# Boundaries of the Stoner continuum: solution key

## Question

The field-polarised state of MnSi is modelled by one parabolic band for each spin, with uniform magnetisation and total spin splitting $\Delta>0$. Find the lowest and highest energy of a spin-flip pair of wave number $q$ at zero temperature. Treat both a partly filled and an empty minority band. Derive the result by two different methods and state what each assumes.

## Model and conventions

The arrow $\uparrow$ labels the majority spin and $\downarrow$ the minority spin. Energies are measured from the bottom of the majority band:

$$
\varepsilon_\uparrow(\mathbf k)=\frac{\hbar^2k^2}{2m},\qquad
\varepsilon_\downarrow(\mathbf k)=\frac{\hbar^2k^2}{2m}+\Delta .
$$

The splitting $\Delta$ contains the exchange and the Zeeman contributions. The field enters the model through $\Delta$ alone. The mean field is held fixed while a pair is created, so a pair energy is a difference of two band energies.

All states with $k<k_\uparrow$ in the majority band are filled, and the majority Fermi energy is $E_{F\uparrow}=\hbar^2k_\uparrow^2/2m$. Two cases occur.

- **Partly filled minority band**, $0<\Delta<E_{F\uparrow}$. Minority states with $k<k_\downarrow$ are filled. Both spins share one Fermi level, so
$$
\Delta=\frac{\hbar^2}{2m}\left(k_\uparrow^2-k_\downarrow^2\right).
$$
- **Strong ferromagnet**, $\Delta>E_{F\uparrow}$. The minority band is empty.

A spin-flip pair is made by removing a majority electron at $\mathbf k$ and adding a minority electron at $\mathbf k+\mathbf q$. It lowers the spin projection along the majority direction by $\hbar$. Its energy is

$$
E=\Delta+\frac{\hbar^2}{2m}\left(q^2+2\,\mathbf k\cdot\mathbf q\right).
$$

The reduced quantities $w=2mE/\hbar^2$ and $s=2m\Delta/\hbar^2$ shorten the algebra. The boundaries of the continuum include limiting values reached at a Fermi surface.

## Result to be shown

Define

$$
B(q)=\Delta+\frac{\hbar^2}{2m}\left(q^2-2qk_\uparrow\right).
$$

The continuum fills the interval $E_{\rm low}(q)\le E\le E_{\rm high}(q)$, with

$$
E_{\rm low}(q)=\max\{0,\,B(q)\},\qquad
E_{\rm high}(q)=\Delta+\frac{\hbar^2}{2m}\left(q^2+2qk_\uparrow\right).
$$

For a partly filled minority band, $E_{\rm low}$ is zero for $k_\uparrow-k_\downarrow\le q\le k_\uparrow+k_\downarrow$ and positive outside this window. For a strong ferromagnet, $E_{\rm low}=B(q)$ at every $q$, with minimum $\Delta-E_{F\uparrow}>0$ at $q=k_\uparrow$.

## Route A: triangle inequality (8 marks)

**Step 1. Use lengths as variables.** Let $p=|\mathbf k|$ and $p'=|\mathbf k+\mathbf q|$. The pair energy becomes

$$
w=s+p'^2-p^2 .
$$

The majority state is filled, so $p\le k_\uparrow$. If the minority band is partly filled, the final state must be empty, so $p'\ge k_\downarrow$. The vectors $\mathbf k$, $\mathbf q$ and $\mathbf k+\mathbf q$ form a triangle, so

$$
|q-p|\le p'\le q+p .
$$

**Step 2. Bound the energy from above.** The largest $p'$ at given $p$ is $q+p$. Hence

$$
w\le s+(q+p)^2-p^2=s+q^2+2qp\le s+q^2+2qk_\uparrow .
$$

**Step 3. Bound the energy from below by geometry.** The smallest $p'$ that the triangle allows is $|q-p|$. Hence

$$
w\ge s+(q-p)^2-p^2=s+q^2-2qp\ge s+q^2-2qk_\uparrow .
$$

In ordinary units this reads $E\ge B(q)$.

**Step 4. Bound the energy from below by the Pauli principle.** For a partly filled minority band, $s=k_\uparrow^2-k_\downarrow^2$, and the pair energy splits into two terms:

$$
w=\left(k_\uparrow^2-p^2\right)+\left(p'^2-k_\downarrow^2\right).
$$

Neither term is negative, so $E\ge0$. Together with Step 3 this gives $E\ge\max\{0,B(q)\}$.

**Step 5. Show that the bounds are reached.** Put the hole on the majority Fermi surface, $p=k_\uparrow$, and turn $\mathbf k$ relative to $\mathbf q$. The length $p'$ then varies continuously over

$$
\max\{|q-k_\uparrow|,\,k_\downarrow\}\le p'\le q+k_\uparrow ,
$$

and the energy is $w=p'^2-k_\downarrow^2$.

At the upper end, $w=(q+k_\uparrow)^2-k_\downarrow^2=s+q^2+2qk_\uparrow$, which is the bound of Step 2. At the lower end,

$$
w=\max\{(q-k_\uparrow)^2-k_\downarrow^2,\;0\}.
$$

Expanding the square gives

$$
(q-k_\uparrow)^2-k_\downarrow^2=s+q^2-2qk_\uparrow=\frac{2m}{\hbar^2}B(q).
$$

The lower bound is therefore reached. Since $w$ varies continuously with $p'$, every energy between the bounds occurs.

**Step 6. Find the zero window.** The function $B(q)$ is at most zero when $|q-k_\uparrow|\le k_\downarrow$, which is

$$
k_\uparrow-k_\downarrow\le q\le k_\uparrow+k_\downarrow .
$$

In this window a triangle with sides $k_\uparrow$, $k_\downarrow$ and $q$ closes. It joins the two Fermi surfaces, and the corresponding pair costs no energy.

**Step 7. Treat the strong ferromagnet.** The minority band is empty, so the condition $p'\ge k_\downarrow$ is absent. Steps 2 and 3 hold unchanged. With $p=k_\uparrow$, the length $p'$ runs from $|q-k_\uparrow|$ to $q+k_\uparrow$, so both bounds are reached and the interval is filled. Completing the square gives

$$
E_{\rm low}(q)=B(q)=\Delta-E_{F\uparrow}+\frac{\hbar^2}{2m}(q-k_\uparrow)^2 .
$$

The minimum is $\Delta-E_{F\uparrow}$ at $q=k_\uparrow$, and it is positive because $\Delta>E_{F\uparrow}$.

## Route B: spectral density of spin flips (8 marks)

**Step 1. Define the density.** Let $f_\uparrow$ and $f_\downarrow$ be the zero-temperature occupations, equal to 1 for filled and 0 for empty states. For $q>0$, take per unit volume

$$
D(q,E)=\int\!\frac{d^3k}{(2\pi)^3}\,
\left[f_\uparrow(\mathbf k)-f_\downarrow(\mathbf k+\mathbf q)\right]
\delta\!\left(E-\varepsilon_\downarrow(\mathbf k+\mathbf q)+\varepsilon_\uparrow(\mathbf k)\right).
$$

The bracket can be written as

$$
f_\uparrow-f_\downarrow=f_\uparrow(1-f_\downarrow)-f_\downarrow(1-f_\uparrow).
$$

The second product needs a filled minority state and an empty majority state. The minority state then lies below the Fermi level and the majority state above it, so this term contributes at $E<0$. For $E>0$, $D$ is therefore the density of spin-flip pairs. Its support gives the continuum.

**Step 2. Integrate along $\mathbf q$.** Let $x$ be the component of $\mathbf k$ along $\mathbf q$. The reduced pair energy depends on $x$ alone:

$$
w=s+q^2+2qx,\qquad x=\frac{w-s-q^2}{2q}.
$$

Surfaces of constant pair energy are planes normal to $\mathbf q$. The delta function contributes the factor $(2m/\hbar^2)/(2q)$.

**Step 3. Integrate across the plane.** The plane cuts the majority Fermi sphere in a disc of area $\pi a$ when $a>0$. It cuts the minority sphere, whose centre is shifted to $-\mathbf q$, in a disc of area $\pi b$ when $b>0$. Here

$$
a=k_\uparrow^2-x^2,\qquad b=k_\downarrow^2-(x+q)^2 .
$$

With $[y]_+=\max\{y,0\}$, the density is

$$
D(q,E)=\frac{m}{8\pi^2\hbar^2q}\left([a]_+-[b]_+\right).
$$

**Step 4. Find the support for a partly filled minority band.** Subtracting the two expressions gives

$$
a-b=k_\uparrow^2-k_\downarrow^2+q^2+2qx=w .
$$

Take $w>0$, so that $a>b$. If $a\le0$, then $b<0$ and $D=0$. If $a>0$, then

$$
[a]_+-[b]_+=\min\{a,w\}>0 .
$$

At positive energy the support is thus given by $a>0$, that is, by $|x|<k_\uparrow$. Inserting $x(w)$ yields

$$
s+q^2-2qk_\uparrow<w<s+q^2+2qk_\uparrow ,\qquad w>0 .
$$

The upper limit is $E_{\rm high}$. The lower limit is the larger of $B(q)$ and zero. The density is positive throughout the interval, so the continuum has no internal gap.

**Step 5. Locate the zeros.** The equation $B(q)=0$ is the quadratic $q^2-2k_\uparrow q+k_\uparrow^2-k_\downarrow^2=0$. Its roots are $q=k_\uparrow\pm k_\downarrow$. Since the coefficient of $q^2$ is positive, $B$ is negative between the roots, and there the lower edge is zero.

**Step 6. Treat the strong ferromagnet.** Now $f_\downarrow=0$, so the second disc is absent and $D$ is proportional to $[a]_+$. The support is again $|x|<k_\uparrow$, with lower edge $B(q)$. Setting the derivative of $B$ to zero,

$$
\frac{dB}{dq}=\frac{\hbar^2}{m}(q-k_\uparrow)=0 ,
$$

gives $q=k_\uparrow$. The second derivative $\hbar^2/m$ is positive, so this is the minimum, with value $B(k_\uparrow)=\Delta-E_{F\uparrow}>0$.

**Step 7. Read off the onset.** Where $B(q)>0$, the density just above the lower edge is proportional to $a$. Since $da/dw=-x/q$ and $x=-k_\uparrow$ at the edge, $a$ rises from zero with slope $k_\uparrow/q$ in $w$. Inside the zero window of the partly filled case, $b>0$ near $E=0$, so $[a]_+-[b]_+=w$ there. Both onsets are linear in energy.

## Numerical illustration (4 marks)

The model parameters are assumed: $m=$ 4 $m_e$, $k_\uparrow=$ 6 nm$^{-1}$ and $\Delta=$ 0.2 eV. They give $E_{F\uparrow}=$ 0.343 eV, which exceeds $\Delta$, so the minority band is partly filled. Its Fermi wave number is

$$
k_\downarrow=\sqrt{k_\uparrow^2-2m\Delta/\hbar^2},
$$

which equals 3.87 nm$^{-1}$. The lower edge is zero from $q=$ 2.13 nm$^{-1}$ to $q=$ 9.87 nm$^{-1}$.

| $q$ (nm$^{-1}$) | $B(q)$ (eV) | $E_{\rm low}$ (eV) | $E_{\rm high}$ (eV) |
|---|---|---|---|
| 1 | 0.0952 | 0.0952 | 0.324 |
| 5 | −0.133 | 0 | 1.01 |
| 12 | 0.200 | 0.200 | 2.94 |

In the middle row $B$ is negative. It would belong to a hole at $p=k_\uparrow$ and an electron at $p'=|q-k_\uparrow|<k_\downarrow$, but that minority state is filled. An answer that gives this negative value as the edge has omitted the Pauli condition.

For the strong case, keep $m$ and $k_\uparrow$ and assume a splitting of 0.4 eV. This exceeds $E_{F\uparrow}$. The minimum of the lower edge is then 0.0571 eV, at $q=$ 6 nm$^{-1}$.

With a partly filled minority band the lower edge lies at zero over a whole window of $q$, whereas in the strong ferromagnet it stays positive at every $q$. The two edges are plotted for $\Delta=$ 0.2 eV and $\Delta=$ 0.4 eV, with $m=$ 4 $m_e$ and $k_\uparrow=$ 6 nm$^{-1}$ held fixed. The curve of $B(q)$ for the smaller splitting turns negative inside the window, where the Pauli condition holds the edge at zero.

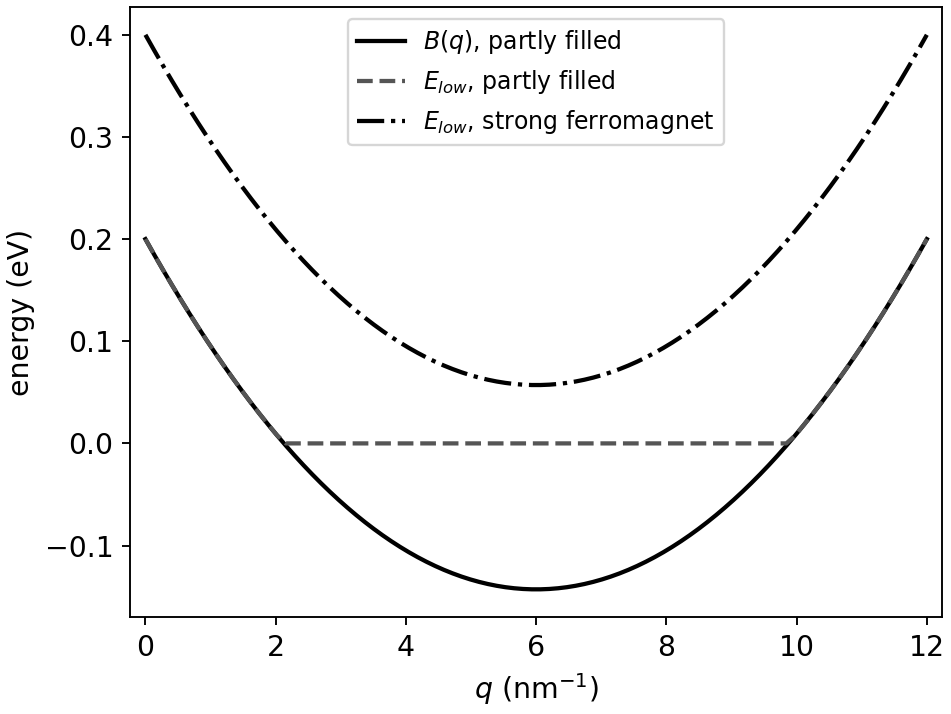

## Cross-check by counting pairs (3 marks)

The two routes can be compared through the number of pairs per volume, $P(q)$, at $q=$ 5 nm$^{-1}$ in the partly filled model. This $q$ lies in the zero window and between $k_\downarrow$ and $k_\uparrow$.

With the variables of Route A, the final state is empty when the cosine of the angle between $\mathbf k$ and $\mathbf q$ exceeds

$$
c(p)=\frac{k_\downarrow^2-p^2-q^2}{2pq}.
$$

For $p<q-k_\downarrow$ every direction is allowed. For larger $p$, up to $k_\uparrow$, the cosine runs from $c(p)$ to 1. Thus

$$
P=\frac{1}{4\pi^2}\left[\int_0^{q-k_\downarrow}\!2p^2\,dp+\int_{q-k_\downarrow}^{k_\uparrow}\!p^2\,[1-c(p)]\,dp\right].
$$

With Route B, integrate $D$ from $E=0$ to $E_{\rm high}$. The minority disc vanishes at $w_1=s-q^2+2qk_\downarrow$, so with $w_+=s+q^2+2qk_\uparrow$

$$
P=\frac{1}{16\pi^2q}\left[\int_0^{w_1}\!w\,dw+\int_{w_1}^{w_+}\!a\,dw\right].
$$

The first expression gives 3.10 nm$^{-3}$ and the second gives 3.10 nm$^{-3}$.

## What each route assumes (4 marks)

**Both routes** use the following premises:

- zero temperature, with sharp Fermi surfaces;
- isotropic parabolic bands of equal mass, with $\Delta$ independent of $\mathbf k$;
- uniform magnetisation, so that $\mathbf k$ labels the states of both spins;
- a fixed mean field, with no interaction between the excited electron and the hole.

**Route A** assumes in addition that the occupation conditions are imposed on each pair separately. It uses no density of states. Its continuity argument needs an angle that can be varied, so it holds in two dimensions as well as in three.

**Route B** assumes in addition three dimensions, where the planes of constant energy cut the Fermi spheres in discs, and $q>0$, since it divides by $q$. It identifies the continuum with the support of $D$ at positive energy. The Pauli condition follows there from the difference of occupations. In return it gives the density of pairs as well as the boundaries.

At $q=0$ the pair energy is $\Delta$ for every $\mathbf k$, so both boundaries meet at $\Delta$.